## How do field and cation change the adsorption free energy of bent CO₂ on Au(211)?

**Question.** In my mechanism CO₂ adsorbs on Au(211) in a bent form, in a step written without an electron. How does its free energy scale with potential and with the electrolyte cation? Which term dominates where, and what are the numbers at −0.8 V vs SHE?

---

**Answer.** The step acquires an effective transfer coefficient $|\mu|/(ed)$ from its dipole, plus a correction from its polarisability.

### Premises

Count the field $F$ and the dipole $\mu$ positive along the outward surface normal. Let $\mu$ and $\alpha>0$ be the changes in dipole and polarisability on adsorption, both constant, in a uniform field. Integrating $-(\mu+\alpha F)$ over the field gives

$$\delta G\equiv\Delta G(F)-\Delta G_0=-\mu F-\tfrac12\alpha F^2 .$$

For a constant capacitance per area $C_H$ and relative permittivity $\varepsilon$,

$$F=\frac{C_H(U-U_{pzc})}{\varepsilon_0\varepsilon}=\frac Vd,\qquad V=U-U_{pzc},\quad d=\frac{\varepsilon_0\varepsilon}{C_H}.$$

For the rate $r$, take quasi-equilibrated adsorption at low coverage and fixed CO₂ activity, followed by a step with a field-independent rate constant. Then $r\propto e^{-\Delta G/kT}$.

### Dimensional analysis

The five quantities $\delta G,\mu,\alpha,F,kT$ are built from two independent dimensions, energy and field. That leaves three groups:

$$\frac{\alpha\,\delta G}{\mu^2},\qquad y=\frac{\alpha F}{\mu},\qquad \theta=\frac{\alpha kT}{\mu^2}.$$

The free energy collapses onto one curve,

$$\frac{\alpha\,\delta G}{\mu^2}=-y-\frac{y^2}{2}.$$

Its potential slope, per elementary charge, is the effective transfer coefficient

$$\gamma=\frac1e\frac{d\Delta G}{dU}=-\frac{\mu}{ed}(1+y).$$

For $\mu<0$ and $y\to0$ this is $|\mu|/(ed)$. A one-electron reduction at fixed field would have slope 1.

### Dipole against polarisability

- **Small $|y|$:** $\delta G=-\mu F\,(1+y/2)$. The dipole term leads.
- **Large $|y|$:** $\delta G=-\tfrac12\alpha F^2\,(1+2/y)$. The polarisability term leads.

The two contributions to the *slope* are equal in size at $|y|=1$, those to the *energy* at $|y|=2$.

If $\mu$ and $F$ have opposite signs, $y<0$. The field then destabilises the adsorbate by at most $\mu^2/(2\alpha)$, at $y=-1$, and stabilises it beyond $y=-2$.

The comparison of dipole against polarisability is plotted here as the reduced free energy $\alpha\,\delta G/\mu^2$ against $y$, together with its two terms; in these variables no parameter remains to be fixed. For $y>0$ both terms stabilise the adsorbate and their curves cross at $y=2$. For $y<0$ they compete, so the full curve rises to its maximum at $y=-1$ and returns to zero at $y=-2$, where they cancel.

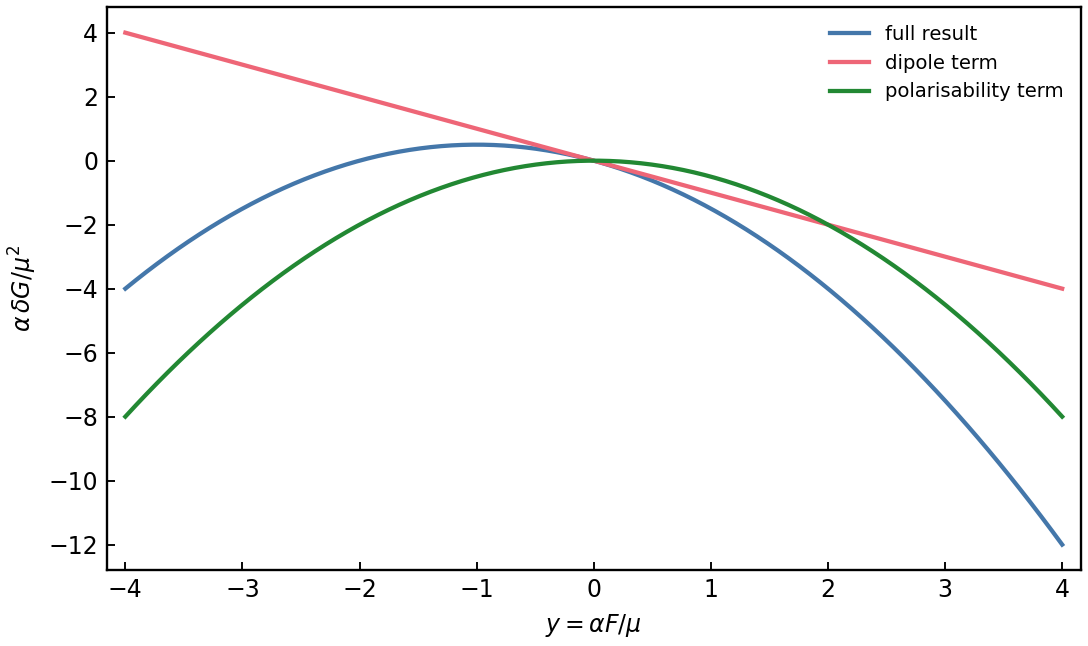

### Field against temperature

For $y>0$, $|\delta G|=kT$ at $y_T=\sqrt{1+2\theta}-1$. The corresponding field has the limits

$$|F_T|\simeq\frac{kT}{|\mu|}\left(1-\frac\theta2\right)\ (\theta\to0),\qquad |F_T|\simeq\sqrt{\frac{2kT}{\alpha}}-\frac{|\mu|}{\alpha}\ (\theta\to\infty).$$

At fixed field and fixed $\mu,\alpha$, the rate relative to zero field tends to $1-\delta G/kT$ at high temperature. At low temperature its logarithm grows as $1/T$. The crossover is at $T=|\delta G|/k$.

### Changing the cation

Let the new cation change the field from $F$ to $F+\Delta F$ at fixed $U$. Then

$$\ln\frac{r_2}{r_1}=\frac{\mu\,\Delta F+\alpha\left(F\Delta F+\tfrac12\Delta F^2\right)}{kT}.$$

For $\alpha\to0$ the rate is multiplied by $e^{\mu\Delta F/kT}$. If the cation scales $C_H$ by $1+c$, with $\varepsilon$ and $U_{pzc}$ fixed, then $\Delta F=cF$ and

$$\ln\frac{r_2}{r_1}=\frac{\mu F}{kT}\left[c(1+y)+\tfrac12yc^2\right].$$

To first order in $c$, the rate changes by a factor $e$ at $c^*=kT/[\mu F(1+y)]$.

### Numbers for a model of your interface

At 300 K, I use these assumed parameters:

- $U_{pzc}$ = 0.2 V vs SHE
- $C_H$ = 0.20 F/m² and $\varepsilon$ = 8
- $\mu=-e\ell$ with $\ell$ = 0.07 nm (negative end outward)
- $\alpha/(4\pi\varepsilon_0)$ = 0.006 nm³

They give $V$ = −1.00 V, $d$ = 0.354 nm and $F$ = −2.82 V/nm. Both $\mu$ and $F$ are negative, so the field stabilises the adsorbate:

| Quantity | Model value |
|---|---|
| $-\mu F$ | −0.198 eV |
| $-\alpha F^2/2$ | −0.0166 eV |
| $\delta G$ | −0.214 eV |
| $-\delta G/kT$ | 8.29 |
| $y$ | 0.168 |
| $\theta$ | 0.0220 |
| $\gamma$ without $\alpha$ | 0.198 |
| $\gamma$ with $\alpha$ | 0.231 |

The energy crossover $y=2$ can be reached by varying one parameter and holding the others. With $p=|\mu|$ and $v=|V|$:

| Varied | Dipole term leads for | Crossover value |
|---|---|---|
| $v$ | $v<2pd/\alpha$ | 11.9 V |
| $d$ | $d>\alpha v/(2p)$ | 0.0298 nm |
| $p/e$ | $p>\alpha v/(2d)$ | 0.00588 nm |
| $\alpha/(4\pi\varepsilon_0)$ | $\alpha<2pd/v$ | 0.0714 nm³ |

$C_H$ and $\varepsilon$ enter through $d$ alone. The model lies on the dipole side of every row. Its thermal crossover comes at $|V|$ = 0.129 V, so at your potential the field shift exceeds $kT$.

For the cation, assume a second ion that raises $C_H$ to 0.25 F/m², so $c$ = 0.250. This exceeds $c^*$ = 0.112. The rate rises by a factor of 9.71; the dipole term alone would give 6.76. Polarisability therefore adds to the cation effect here, because the field strengthens a dipole that it already favours.